# How the gap of a correlated oxide responds to change: the Mott–Hubbard to charge-transfer crossover

An insulating oxide with a partly filled d shell has two candidates for its valence-band edge: metal d states and oxygen p states. The higher of the two sets the gap. A change in the film can therefore move the gap fully, partly or not at all, depending on which edge it moves and which edge is on top.

## The model

Treat the film as a bulk crystal at zero temperature. Each cation holds $n$ d electrons, and the oxygen p shell is full. Let $\mathcal{E}(m)$ be the energy of a cation with $m$ d electrons. An electron is added at the level $E_+$ and removed from the level $E_-$:

$$E_+=\mathcal{E}(n+1)-\mathcal{E}(n),\qquad E_-=\mathcal{E}(n)-\mathcal{E}(n-1).$$

An electron can also be removed from the oxygen level $E_p$. Two differences describe the three levels:

$$U=E_+-E_-,\qquad D=E_+-E_p.$$

The d–d repulsion $U$ is the cost of moving an electron from one cation to a distant cation. The charge-transfer energy $D$ is the cost of moving it from an oxygen ion to a distant cation. Thus $D$ is measured to the **upper** d level.

We adopt three further premises.

1. Hopping broadens each level into a band that is symmetric about that level. Mixing of p and d states causes no further shift.
2. The upper and lower d bands, called Hubbard bands, have the same **full** width $W_d$. The p band has the full width $W_p$.
3. The added electron and the hole are far apart and do not interact, and the ions stay fixed while the pair is created.

The results below hold under these premises and as long as the gap is positive.

## The gap and its character

The conduction edge is the bottom of the upper Hubbard band, $E_+-W_d/2$. The two candidate valence edges are the d edge at $E_-+W_d/2$ and the p edge at $E_p+W_p/2$. Subtracting each from the conduction edge gives the Mott–Hubbard (MH) and charge-transfer (CT) gaps:

$$G_{\mathrm{MH}}=U-W_d,\qquad G_{\mathrm{CT}}=D-\frac{W_d+W_p}{2}.$$

The gap is the cost of the cheapest separated pair:

$$E_g=\min\left(G_{\mathrm{MH}},\,G_{\mathrm{CT}}\right).\tag{1}$$

Define the **margin** $M$ as the height of the d edge above the p edge:

$$M=G_{\mathrm{CT}}-G_{\mathrm{MH}}=D-U+\frac{W_d-W_p}{2}.\tag{2}$$

For $M>0$ the lowest-energy hole sits on the metal, and the gap has Mott–Hubbard character. For $M<0$ it sits on oxygen, and the gap has charge-transfer character. The crossover $M=0$ lies at

$$U-D=\frac{W_d-W_p}{2}.\tag{3}$$

Equation (1) can be rewritten as $E_g=G_{\mathrm{MH}}+\min(0,M)$. Let $\delta$ denote the new value minus the starting value. For a film that starts with a margin $M_0>0$,

$$\delta E_g=\delta G_{\mathrm{MH}}+\min\left(0,\,M_0+\delta M\right).\tag{4}$$

This holds for finite changes. It reduces each prediction to two questions: how far does the Mott–Hubbard gap move, and is the margin used up?

## The question

**Film A** is a model of the V₂O₃ type in its insulating phase, with the formal electron count $n=2$. Its assumed parameters are $U$ = 3.0 eV, $D$ = 4.2 eV, $W_d$ = 2.4 eV and $W_p$ = 4.0 eV. They give $G_{\mathrm{MH}}$ = 0.60 eV and $G_{\mathrm{CT}}$ = 1.00 eV. Film A is thus a Mott–Hubbard insulator with a gap of 0.60 eV and a margin $M_0$ = 0.40 eV.

**Film B** is a model of the NiO type, for comparison. It has an assumed $U$ = 6.0 eV and the same other three parameters. Its margin is -2.60 eV, so it is a charge-transfer insulator with a gap of 1.00 eV. Every number below belongs to these models and makes no claim about the real compounds.

In which direction, and by how much, does the gap move under each of these changes, applied one at a time?

1. The repulsion $U$ rises.
2. The charge-transfer energy $D$ falls.
3. The d bands narrow.
4. All bond lengths are stretched or compressed.
5. The electronic permittivity rises.

## Change 1: stronger repulsion

Raise $U$ by $x$, holding $D$ and both widths fixed.

**Reasoning.** With $D$ fixed, the p edge keeps its distance from the conduction edge, while the d edge sinks by $x$. The gap of film A opens one for one until the d edge passes the p edge. After that, the sinking band no longer bounds the gap, and the gap stays constant. In film B the d edge is already below the p edge, so we expect no response.

**Calculation.** Here $\delta G_{\mathrm{MH}}=x$ and $\delta M=-x$. Equation (4) gives

$$\delta E_g=\min(x,\,M_0).$$

A rise of 0.2 eV opens the gap of film A by 0.20 eV. A rise of 1.0 eV opens it by 0.40 eV, because the crossover intervenes at $U$ = 3.40 eV.

After the larger step, $U$ = 4.00 eV is still below $D$, yet the gap has charge-transfer character. Comparing $U$ with $D$ therefore does not settle the character. The p band is wider than the d band and reaches farther above its centre, which is what the right side of Eq. (3) accounts for.

## Change 2: a higher oxygen level

Raise $E_p$ by $y$, so that $D$ falls by $y$ at fixed $U$ and fixed widths.

**Reasoning.** In film A the p edge rises beneath the d edge. The gap does not move until the p edge emerges, and it then closes one for one. The response has a threshold, whereas that of change 1 has a ceiling. In film B the p edge is on top from the start, so the gap closes at once.

**Calculation.** Now $\delta G_{\mathrm{MH}}=0$ and $\delta M=-y$, so

$$\delta E_g=\min(0,\,M_0-y).$$

A step of 0.2 eV leaves the gap of film A unchanged. The threshold lies at $D$ = 3.80 eV. A step of 0.7 eV passes it and lowers the gap by 0.30 eV, to 0.30 eV. The gap of film B falls by the full step in both cases.

Widening the p band by $2y$ raises the p edge by the same $y$ and has the same effect on the gap. By that route film A crosses over at $W_p$ = 4.80 eV.

## Change 3: narrower d bands

Reduce $W_d$ by $w$, holding the three band centres and $W_p$ fixed.

**Reasoning.** Both Hubbard bands contract about their centres. The conduction edge rises by $w/2$ and the d edge sinks by $w/2$, so a Mott–Hubbard gap gains $w$. The p edge stays put, so a charge-transfer gap gains $w/2$. Both films should show a larger gap, and the slope in film A should halve when its d edge sinks below the p edge.

**Calculation.** With $\delta G_{\mathrm{MH}}=w$ and $\delta M=-w/2$,

$$\delta E_g=\min\left(w,\;M_0+\frac{w}{2}\right).$$

The crossover needs $w=2M_0$, which leaves $W_d$ = 1.60 eV. Narrowing by 0.2 eV opens the gap by 0.20 eV in film A and by 0.10 eV in film B. Narrowing by 1.2 eV takes film A past the crossover and opens its gap by 1.00 eV, against 0.60 eV in film B.

Widening the d bands has the opposite effect. It increases the margin, so film A keeps its Mott–Hubbard character while its gap shrinks to zero at $W_d=U$.

## Change 4: uniform strain

Multiply all distances by $\lambda=1+\eta$, where the linear strain $\eta$ is positive in tension. Assume that $U$ stays fixed and that the widths follow power laws:

$$W_d(\lambda)=W_d\,\lambda^{-s_d},\qquad W_p(\lambda)=W_p\,\lambda^{-s_p}.$$

The assumed exponents are $s_d$ = 5 and $s_p$ = 2. Symbols without an argument denote unstrained values.

Assume also that $D$ contains an electrostatic part $V_M$ = 20 eV, the work done against the potential of the surrounding point charges when an electron moves from an anion site to a cation site. By Coulomb's law this part scales as $1/\lambda$. With the rest of $D$ held constant,

$$D(\lambda)=D+V_M\left(\frac{1}{\lambda}-1\right).$$

**Reasoning.** Tension narrows the d bands, so the Mott–Hubbard gap opens. The charge-transfer gap feels two opposing effects: narrower bands open it, and a smaller $D$ closes it. If the electrostatic effect wins, the two films respond with opposite signs. Film A should then pass through a maximum, where its rising Mott–Hubbard gap meets the falling charge-transfer gap.

**Calculation.** Inserting the strained parameters into the two gaps and differentiating gives

$$\frac{dG_{\mathrm{MH}}}{d\lambda}=s_dW_d\,\lambda^{-s_d-1},$$

$$\frac{dG_{\mathrm{CT}}}{d\lambda}=-\frac{1}{\lambda^2}\left[V_M-\frac{s_dW_d\,\lambda^{1-s_d}+s_pW_p\,\lambda^{1-s_p}}{2}\right].\tag{5}$$

At $\lambda=1$ the bracket is positive if $V_M$ exceeds $(s_dW_d+s_pW_p)/2$ = 10 eV, as the assumed value does. Per percent of tension, the initial slopes are +120 meV for $G_{\mathrm{MH}}$ and −100 meV for $G_{\mathrm{CT}}$.

Equation (1) with the full power laws gives the finite changes. A tension of 1% opens the gap of film A by 116 meV and closes that of film B by 100 meV. An equal compression closes the gap of film A by 124 meV and opens that of film B by 99.6 meV.

Dividing $M_0$ by the difference of the initial slopes estimates the crossover strain of film A as 1.82%. Solving $M(\lambda)=0$ numerically gives 1.87%, where the gap is 0.812 eV.

This point is the maximum. The Mott–Hubbard gap rises with $\lambda$ throughout. Because both exponents exceed 1, the bracket in Eq. (5) grows with $\lambda$, so the charge-transfer gap keeps falling under tension.

The strain $\eta$ drives the two candidate gaps in opposite directions, as the plot shows for fixed $U$ = 3.0 eV, $V_M$ = 20 eV, $s_d$ = 5 and $s_p$ = 2. The gap of film A, marked by points at selected strains, is the lower of the two curves: it climbs along $G_{\mathrm{MH}}$ to 0.812 eV at $\eta$ = 1.87% and then descends along $G_{\mathrm{CT}}$. The gap of film B follows $G_{\mathrm{CT}}$ over the whole range.

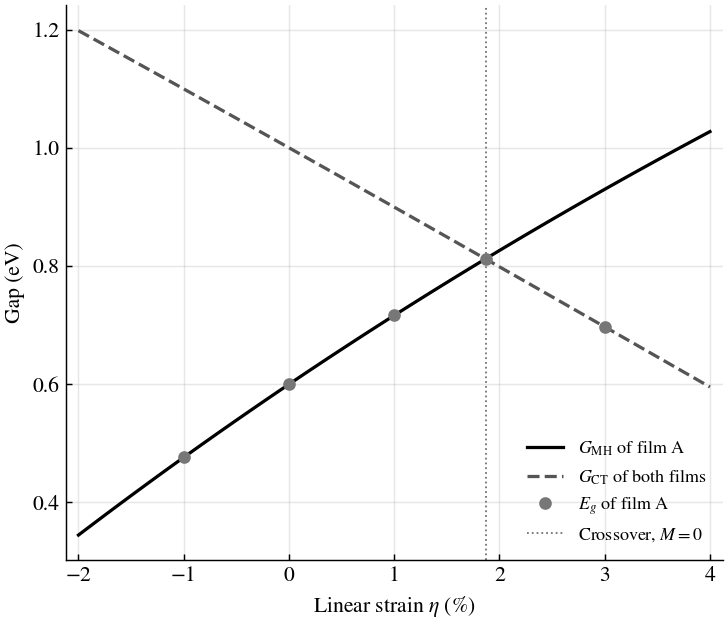

At 3% tension the gap of film A is 97.2 meV above its unstrained value, a smaller gain than at 1%. Extrapolating the initial slope would have predicted 360 meV.

## Change 5: stronger screening

Raise the relative electronic permittivity $\kappa$ from an assumed $\kappa_1$ = 5 to $\kappa_2$ = 6. Model the electron and either kind of hole as a charge of magnitude $e$ inside a sphere of the same assumed radius $r$ = 0.2 nm, surrounded by a uniform dielectric. Hold the widths and all contributions to $U$ and $D$ fixed, except the field energy of these charges outside their spheres.

**Reasoning.** Both excitations create two separated charges. A more polarisable medium lowers the energy of each charge, so both candidate gaps shrink. Equal radii give equal reductions, so neither film should change its character.

**Calculation.** In SI units, the field energy outside one sphere is

$$\int_r^\infty\frac{\varepsilon_0\kappa}{2}\left(\frac{e}{4\pi\varepsilon_0\kappa\rho^2}\right)^2 4\pi\rho^2\,d\rho=\frac{e^2}{8\pi\varepsilon_0\kappa r}.$$

Counting two charges gives

$$\delta U=\delta D=C\left(\frac{1}{\kappa_2}-\frac{1}{\kappa_1}\right),\qquad C=\frac{e^2}{4\pi\varepsilon_0 r},$$

with $C$ = 7.20 eV. By Eq. (2), $\delta M=0$. Both gaps fall by 240 meV, which is 40% of the gap of film A and 24% of that of film B. The gap of film A reaches zero when $1/\kappa=1/\kappa_1-E_g/C$, with $E_g$ its starting gap, that is, at $\kappa$ = 8.57.

## The answers together

Film B keeps its charge-transfer character in every row.

| Change | $\delta E_g$ of A (eV) | Final character of A | $\delta E_g$ of B (eV) |
|---|---|---|---|
| $U$ up by 0.2 eV | +0.20 | MH | 0 |
| $U$ up by 1.0 eV | +0.40 | CT | 0 |
| $D$ down by 0.2 eV | 0 | MH | −0.200 |
| $D$ down by 0.7 eV | −0.300 | CT | −0.700 |
| $W_d$ down by 0.2 eV | +0.200 | MH | +0.100 |
| $W_d$ down by 1.2 eV | +1 | CT | +0.600 |
| Compression of 1% | −0.124 | MH | +0.0996 |
| Tension of 1% | +0.116 | MH | −0.100 |
| Tension of 3% | +0.0972 | CT | −0.303 |
| $\kappa$ from 5 to 6 | −0.240 | MH | −0.240 |

A small shift of the oxygen level tells the two characters apart, because it moves a charge-transfer gap and leaves a Mott–Hubbard gap in place. With the assumed $V_M$, a small strain tells them apart by the sign of the response. The screening change does not distinguish them, since it moves both gaps equally.

The last term of Eq. (4) is zero or negative. For a film that starts on the Mott–Hubbard side, $\delta G_{\mathrm{MH}}$ is therefore an upper bound on the change of the gap. The gap follows this bound while the margin lasts, and beyond the crossover it falls short by the height of the p edge above the d edge.